# Misdirected valence as an off-diagonal local ligand field

## Premises and conventions

A donor orbital is called *misdirected* when its axis does not coincide with the line from the donor atom to the metal. To describe it, put the metal at the origin and the donor atom on the positive $z$ axis of a right-handed local frame $x,y,z$. With a common radial and normalising factor omitted, the real d orbitals are

$$
d_{z^2}=\tfrac12(3z^2-r^2),\qquad d_{x^2-y^2}=\tfrac{\sqrt3}{2}(x^2-y^2),
$$

$$
d_{xz}=\sqrt3\,xz,\qquad d_{yz}=\sqrt3\,yz,\qquad d_{xy}=\sqrt3\,xy .
$$

The derivation rests on four premises.

**1. Metal.** The electrons move under a real one-electron Hamiltonian $H$ without spin–orbit coupling. Before they are coupled to the ligand, the five d orbitals have the same energy $\varepsilon_d$.

**2. Donor.** The ligand supplies one orbital,

$$
\chi=\cos a\;\sigma+\sin a\;\pi_x ,\qquad |a|<\pi/2 . \tag{1}
$$

Here $\sigma$ and $\pi_x$ are fixed orthonormal functions on the donor atom, both taken orthogonal to the d orbitals. The function $\sigma$ is symmetric about the $z$ axis, and $\pi_x$ transforms like $x$. The energy of $\chi$ is $\varepsilon_d-\Delta$, with $\Delta>0$ independent of $a$.

**3. Coupling.** The part of $H$ that couples metal and donor is invariant under rotations about $z$ and under reflections in planes containing $z$. The departure from axial symmetry is thus carried by $\chi$.

**4. Order.** The ligand field is defined as the effective Hamiltonian of the d shell to second order in this coupling.

By premise 3, the coupling conserves the magnitude $|m|$ of the angular momentum about $z$ and the parity under $y\to-y$. The function $\sigma$ has $m=0$ and couples to $d_{z^2}$. The function $\pi_x$ has $|m|=1$ and is even in $y$, so it couples to $d_{xz}$. Every other coupling vanishes, which leaves

$$
h_\sigma=\langle d_{z^2}|H|\sigma\rangle,\qquad h_\pi=\langle d_{xz}|H|\pi_x\rangle .
$$

We take both to be nonzero and choose the phases of $\sigma$ and $\pi_x$ so that both are negative. This choice fixes the sign of $a$. For a donor p orbital whose couplings are negative when lobes of equal sign face each other, it means $\sigma=-p_z$ and $\pi_x=p_x$. Then $\chi$ is a p orbital directed along $(\sin a,0,-\cos a)$, and $a$ is the angle by which it misses the metal, towards $+x$ when $a>0$.

## Eliminating the donor orbital

Collect the couplings $\langle d_i|H|\chi\rangle$ in a column $\mathbf h$. By Eq. (1), its $d_{z^2}$ component is $h_\sigma\cos a$, its $d_{xz}$ component is $h_\pi\sin a$, and the other three are zero. Write an eigenfunction of energy $\varepsilon_d+\varepsilon$ as $\sum_i c_i d_i+b\chi$. The secular equations are

$$
\mathbf h\,b=\varepsilon\,\mathbf c,\qquad \mathbf h^{\mathsf T}\mathbf c-\Delta\,b=\varepsilon\,b .
$$

For $\varepsilon\neq-\Delta$ the second equation gives $b=\mathbf h^{\mathsf T}\mathbf c/(\Delta+\varepsilon)$. Inserting this in the first gives

$$
\frac{\mathbf h\,\mathbf h^{\mathsf T}}{\Delta+\varepsilon}\,\mathbf c=\varepsilon\,\mathbf c . \tag{2}
$$

The four independent vectors orthogonal to $\mathbf h$ solve Eq. (2) with $\varepsilon=0$. The remaining solution has $\mathbf c$ parallel to $\mathbf h$ and obeys $\varepsilon(\Delta+\varepsilon)=|\mathbf h|^2$. With $\lambda=|\mathbf h|^2/\Delta$, the root that vanishes together with the coupling is

$$
\varepsilon=\tfrac12\left(\sqrt{\Delta^2+4\Delta\lambda}-\Delta\right)=\lambda-\frac{\lambda^2}{\Delta}+\dots \tag{3}
$$

Premise 4 keeps the first term, which amounts to replacing $\Delta+\varepsilon$ by $\Delta$ in Eq. (2). The local ligand field is therefore

$$
v=\frac{\mathbf h\,\mathbf h^{\mathsf T}}{\Delta}. \tag{4}
$$

By Eq. (3), the leading relative error of the level shift is $\lambda/\Delta$, so the condition for second order is $\lambda\ll\Delta$. The replacement changes a scalar factor in Eq. (2) and leaves the directions of the vectors $\mathbf c$ unchanged.

## The local block

Define the angular overlap parameters

$$
e_\sigma=\frac{h_\sigma^2}{\Delta},\qquad e_\pi=\frac{h_\pi^2}{\Delta}.
$$

They are the second-order shifts that the donor would produce if it were pure $\sigma$ or pure $\pi_x$. Since $h_\sigma$ and $h_\pi$ have the same sign, $h_\sigma h_\pi/\Delta=+\sqrt{e_\sigma e_\pi}$. The nonzero part of Eq. (4), in the basis $(d_{z^2},d_{xz})$, is then

$$
\boxed{\;v=\begin{pmatrix}v_{\sigma\sigma}&e_{\sigma\pi}\\ e_{\sigma\pi}&v_{\pi\pi}\end{pmatrix}
=\begin{pmatrix}e_\sigma\cos^2a&\sqrt{e_\sigma e_\pi}\,\sin a\cos a\\ \sqrt{e_\sigma e_\pi}\,\sin a\cos a&e_\pi\sin^2a\end{pmatrix}\;} \tag{5}
$$

The off-diagonal element $e_{\sigma\pi}$, called the cross term below, arises because two different d orbitals couple to the same donor orbital.

### Rank one

Introduce the amplitudes

$$
u_\sigma=\sqrt{e_\sigma}\cos a,\qquad u_\pi=\sqrt{e_\pi}\sin a .
$$

Equation (5) is the outer product of the column $(u_\sigma,u_\pi)$ with itself. It has rank one, and its elements satisfy

$$
e_{\sigma\pi}^2=v_{\sigma\sigma}v_{\pi\pi}. \tag{6}
$$

The determinant is zero, so one eigenvalue is zero and the other equals the trace:

$$
\lambda=e_\sigma\cos^2a+e_\pi\sin^2a . \tag{7}
$$

For $a\neq0$, deleting the cross term would leave the two positive eigenvalues $v_{\sigma\sigma}$ and $v_{\pi\pi}$. Such a matrix has rank two, and by Eq. (4) it cannot come from a single donor orbital.

### Zero trace and odd parity of the cross term

As an operator, the cross term is

$$
T=e_{\sigma\pi}\left(|d_{z^2}\rangle\langle d_{xz}|+|d_{xz}\rangle\langle d_{z^2}|\right).
$$

The two orbitals are orthogonal, so $\operatorname{tr}T=0$. A trace is unchanged by a rotation of the basis, so $T$ contributes nothing to the mean d-orbital energy in any frame. That mean is raised by $\lambda/5$.

The cross term equals $\tfrac12\sqrt{e_\sigma e_\pi}\sin2a$ and is odd in $a$, whereas both diagonal elements are even. This parity expresses the reflection $x\to-x$, which keeps $d_{z^2}$, reverses $d_{xz}$ and turns $\chi(a)$ into $\chi(-a)$. With $P=\operatorname{diag}(1,-1)$,

$$
P\,v(a)\,P=v(-a).
$$

The matrices for $a$ and $-a$ are similar, so the levels produced by a single ligand do not depend on the sign of $a$.

Expansion for small $a$ gives

$$
e_{\sigma\pi}=\sqrt{e_\sigma e_\pi}\,a+O(a^3),\qquad v_{\sigma\sigma}=e_\sigma(1-a^2)+O(a^4),\qquad v_{\pi\pi}=e_\pi a^2+O(a^4).
$$

To first order in the misdirection, the whole change of the local field is the cross term.

### Rotation of the eigenvectors

The eigenvector with eigenvalue $\lambda$ is parallel to $(u_\sigma,u_\pi)$, and the one with eigenvalue zero is orthogonal to it:

$$
\psi_\lambda=\cos\beta\;d_{z^2}+\sin\beta\;d_{xz},\qquad \psi_0=-\sin\beta\;d_{z^2}+\cos\beta\;d_{xz},
$$

$$
\tan\beta=\frac{u_\pi}{u_\sigma}=\sqrt{\frac{e_\pi}{e_\sigma}}\,\tan a . \tag{8}
$$

The angle $\beta$, taken between $-\pi/2$ and $\pi/2$, describes a rotation in the space of orbitals. The direction of the raised orbital in real space follows from the maximum of $\psi_\lambda$ on the unit sphere. This function is a quadratic form in $x,y,z$ with $y$ as a principal axis. Its value on that axis, $-\tfrac12\cos\beta$, is negative, so the maximum lies in the $xz$ plane. Setting $x=\sin\theta$ and $z=\cos\theta$ gives

$$
\psi_\lambda=\tfrac14\cos\beta\,(1+3\cos2\theta)+\tfrac{\sqrt3}{2}\sin\beta\,\sin2\theta .
$$

The derivative with respect to $\theta$ is $-\tfrac32\cos\beta\sin2\theta+\sqrt3\sin\beta\cos2\theta$. It vanishes at the maximum $\theta_0$, where $|\theta_0|<\pi/4$ and

$$
\tan2\theta_0=\frac{2}{\sqrt3}\tan\beta=\frac{2u_\pi}{\sqrt3\,u_\sigma}. \tag{9}
$$

The main lobe of the raised orbital thus leaves the metal–ligand axis, towards $+x$ when $a>0$. For small $a$ its tilt is $\theta_0\simeq\beta/\sqrt3\simeq a\sqrt{e_\pi/(3e_\sigma)}$.

To compare this with a rigid rotation, substitute $z'=z\cos\theta+x\sin\theta$ in $d_{z'^2}=\tfrac12(3z'^2-r^2)$:

$$
d_{z'^2}=\tfrac12(3\cos^2\theta-1)\,d_{z^2}+\sqrt3\sin\theta\cos\theta\;d_{xz}+\tfrac{\sqrt3}{2}\sin^2\theta\;d_{x^2-y^2}.
$$

To first order in the angles, this agrees with $\psi_\lambda$ when $\theta=\beta/\sqrt3$. At second order it contains $d_{x^2-y^2}$, which $\psi_\lambda$ lacks, so misdirection changes the shape of the raised orbital as well as its direction.

## Two chelate rings in a plane

For a complex we add a fifth premise: the donor orbitals are mutually orthogonal, are not coupled to each other, and have the same $\Delta$, $e_\sigma$ and $e_\pi$. Each donor can then be eliminated separately, and $\mathbf h\mathbf h^{\mathsf T}$ in Eq. (2) becomes $\sum_j\mathbf h_j\mathbf h_j^{\mathsf T}$. The total field is $V=\sum_j v_j$, with all terms written in one frame. Each eigenvalue $E$ of $V$ takes the place of $\lambda$ in Eq. (3), so it is the level shift for $E\ll\Delta$.

Take a global frame $X,Y,Z$ with four donor atoms in the $XY$ plane and the $X$ axis bisecting both chelate rings. Let $\omega$ be the bite angle, the angle that the two donors of one ring subtend at the metal. The donors lie at the azimuths $\varphi=\pm\omega/2$ and $\pi\pm\omega/2$. For each donor choose the local axes

$$
z=X\cos\varphi+Y\sin\varphi,\qquad x=-X\sin\varphi+Y\cos\varphi,\qquad y=Z .
$$

Substitution in the definitions of the d orbitals gives

$$
d_{z^2}=-\tfrac12 d_{Z^2}+\tfrac{\sqrt3}{2}\left(\cos2\varphi\;d_{X^2-Y^2}+\sin2\varphi\;d_{XY}\right),
$$

$$
d_{xz}=-\sin2\varphi\;d_{X^2-Y^2}+\cos2\varphi\;d_{XY}. \tag{10}
$$

Let the misdirection lie in the plane of the rings and preserve the $D_{2h}$ symmetry. The donors at $\omega/2$ and $\pi+\omega/2$ then have the angle $+a$, and their mirror images have $-a$. With this convention, $a>0$ tilts each raised lobe away from the bisector of its ring (outward), and $a<0$ tilts it towards the bisector (inward).

The orbitals $d_{XZ}$ and $d_{YZ}$ do not occur in Eq. (10) and stay at zero. In the basis $(d_{Z^2},d_{X^2-Y^2},d_{XY})$, the function $u_\sigma d_{z^2}\pm u_\pi d_{xz}$ of a donor with angle $\pm a$ has the components $(A,B,\pm C)$, where

$$
A=-\tfrac12u_\sigma,\qquad B=\tfrac{\sqrt3}{2}u_\sigma\cos\omega-u_\pi\sin\omega,\qquad C=\tfrac{\sqrt3}{2}u_\sigma\sin\omega+u_\pi\cos\omega .
$$

In the sum of the four outer products, the terms $AC$ and $BC$ cancel in pairs:

$$
V=4\begin{pmatrix}A^2&AB&0\\ AB&B^2&0\\ 0&0&C^2\end{pmatrix}. \tag{11}
$$

The upper block belongs to the symmetry species $a_g$ and the last element to $b_{1g}$. In terms of the local parameters, the elements are

$$
\begin{aligned}
V_{11}&=v_{\sigma\sigma},\\
V_{12}&=-\sqrt3\,v_{\sigma\sigma}\cos\omega+2e_{\sigma\pi}\sin\omega,\\
V_{22}&=3v_{\sigma\sigma}\cos^2\omega+4v_{\pi\pi}\sin^2\omega-2\sqrt3\,e_{\sigma\pi}\sin2\omega,\\
V_{33}&=3v_{\sigma\sigma}\sin^2\omega+4v_{\pi\pi}\cos^2\omega+2\sqrt3\,e_{\sigma\pi}\sin2\omega .
\end{aligned} \tag{12}
$$

The cross term cancels from the trace, which is $4\lambda$. Because the change of frame is linear, Eq. (12) also holds when the three local parameters are treated as independent.

The $b_{1g}$ level is $E_{XY}=V_{33}$. Write the upper $a_g$ orbital as $\cos\eta\;d_{Z^2}+\sin\eta\;d_{X^2-Y^2}$. Diagonalising the $a_g$ block gives

$$
E_\pm=\tfrac12(V_{11}+V_{22})\pm\sqrt{\tfrac14(V_{11}-V_{22})^2+V_{12}^2},\qquad \tan2\eta=\frac{2V_{12}}{V_{11}-V_{22}}, \tag{13}
$$

and the determinant of the block is

$$
E_+E_-=4\sin^2\omega\,\left(v_{\sigma\sigma}v_{\pi\pi}-e_{\sigma\pi}^2\right). \tag{14}
$$

By Eq. (6) this vanishes, so $E_-=0$ and the lower $a_g$ orbital is degenerate with $d_{XZ}$ and $d_{YZ}$. Deleting the cross term would remove this degeneracy for $a\neq0$.

### An effective bite angle

Define $K=3v_{\sigma\sigma}+4v_{\pi\pi}$. Equation (9) allows us to write $\sqrt3\,u_\sigma=\sqrt K\cos2\theta_0$ and $2u_\pi=\sqrt K\sin2\theta_0$. The addition theorems then give $2B=\sqrt K\cos\Omega$ and $2C=\sqrt K\sin\Omega$, with

$$
\Omega=\omega+2\theta_0 .
$$

This is the angle between the two tilted lobes of one ring. From Eq. (11), $E_{XY}=4C^2$, $E_+=4(A^2+B^2)$ and $\tan\eta=B/A$, so that

$$
E_{XY}=K\sin^2\Omega,\qquad E_+=v_{\sigma\sigma}+K\cos^2\Omega,\qquad \tan\eta=-\sqrt{\frac{K}{v_{\sigma\sigma}}}\,\cos\Omega . \tag{15}
$$

The mixing of $d_{Z^2}$ with $d_{X^2-Y^2}$ vanishes when $\Omega=\pi/2$. By Eqs. (8) and (9) this occurs at the angle $a_0$ given by

$$
\tan a_0=\frac{\sqrt3}{2}\sqrt{\frac{e_\sigma}{e_\pi}}\,\cot\omega , \tag{16}
$$

which is an outward misdirection for an acute bite.

In the complex, the energies can depend on the sign of $a$. The part of $V_{33}$ that is odd in $a$ is its cross term, and $E_{XY}+E_+=4\lambda$ is even. Hence

$$
E_{XY}(a)-E_{XY}(-a)=-\left[E_+(a)-E_+(-a)\right]=4\sqrt3\,e_{\sigma\pi}(a)\sin2\omega . \tag{17}
$$

At $\omega=\pi/2$ this difference is zero, but the cross term still mixes the two $a_g$ orbitals through $V_{12}=2e_{\sigma\pi}$.

## Numerical illustration: strained rings in a model of [Cu(en)₂]²⁺

Model the bis(ethylenediamine)copper(II) ion by a $d^9$ centre and four nitrogen donors in the planar geometry above. Ring strain is represented by an acute bite angle and a misdirection of each donor orbital. We assume $e_\sigma$ = 6000 cm⁻¹, $e_\pi$ = 1500 cm⁻¹, $\omega$ = 84° and $|a|$ = 15°. All energies below are eigenvalues or elements of the second-order field, and they are results of this model with its assumed parameters.

For outward misdirection, Eq. (5) gives $v_{\sigma\sigma}$ = 5598 cm⁻¹, $v_{\pi\pi}$ = 100 cm⁻¹ and $e_{\sigma\pi}$ = 750 cm⁻¹. The cross term is 7.5 times the diagonal $\pi$ term. The nonzero local eigenvalue is $\lambda$ = 5699 cm⁻¹. The orbital mixing angle is $\beta$ = 7.63°, and the raised lobe lies $\theta_0$ = 4.40° off the Cu–N axis. The effective bite angle $\Omega$ is 92.8° for outward and 75.2° for inward misdirection.

The first three columns of values in the table follow from Eq. (15). The last follows from Eqs. (12) and (13) with $e_{\sigma\pi}$ set to zero, and it is the same for both signs of $a$.

| Quantity | Aligned, $a=0$ | Outward, $a>0$ | Inward, $a<0$ | Cross term deleted |
|---|---|---|---|---|
| $E_{XY}$ (cm⁻¹) | 17803 | 17155 | 16075 | 16615 |
| $E_+$ (cm⁻¹) | 6197 | 5639 | 6719 | 5795 |
| $E_-$ (cm⁻¹) | 0 | 0 | 0 | 384 |
| $\eta$ (degrees) | -10.3 | 4.9 | -24.1 | -11.0 |
| $E_{XY}-E_+$ (cm⁻¹) | 11607 | 11516 | 9356 | 10820 |

In the last three columns the levels have the same sum, $4\lambda$ = 22794 cm⁻¹, because the cross term is traceless. Equation (16) gives $a_0$ = 10.3°. The assumed outward angle exceeds this value, so $\eta$ has the opposite sign to that of the aligned case.

The $d^9$ configuration has the single term $^2D$, so a spherically symmetric electron repulsion contributes equally to all its states. A state with the hole in orbital $k$ then has the energy of a constant minus $E_k$. In every column $d_{XY}$ is the highest orbital and holds the hole in the ground state, and the lowest d–d excitation energy is $E_{XY}-E_+$. By Eq. (17), this energy is higher for outward than for inward misdirection by $8\sqrt3\,|e_{\sigma\pi}|\sin2\omega$ = 2161 cm⁻¹. The two cases have identical diagonal local parameters, so the whole difference comes from the cross term.

The dependence on the sign of $a$ in Eq. (17) appears when the lowest d–d excitation energy $E_{XY}-E_+$ is plotted against $a$, with $e_\sigma$ = 6000 cm⁻¹, $e_\pi$ = 1500 cm⁻¹ and $\omega$ = 84° held fixed. With the cross term deleted, the curve is symmetric about $a=0$. The full field gives a lower energy for inward and a higher one for outward misdirection, and its values at the marked angles $a$ = ±15° differ by 2161 cm⁻¹.

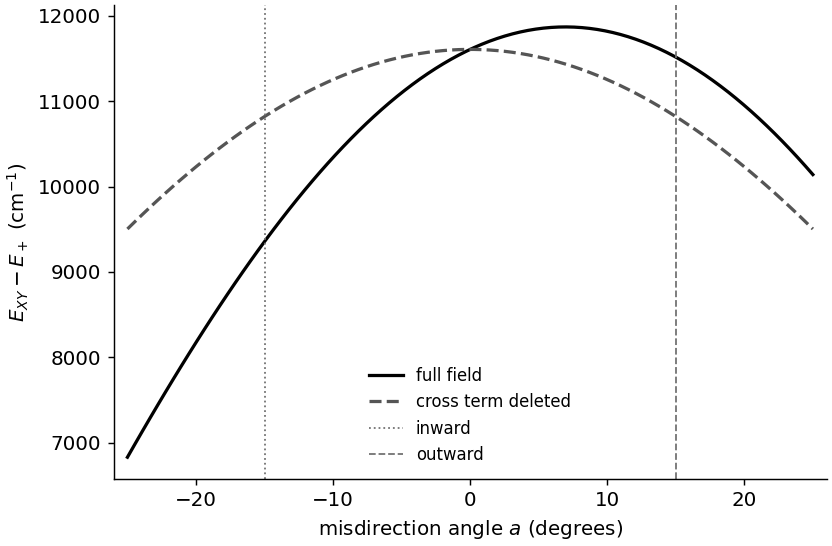

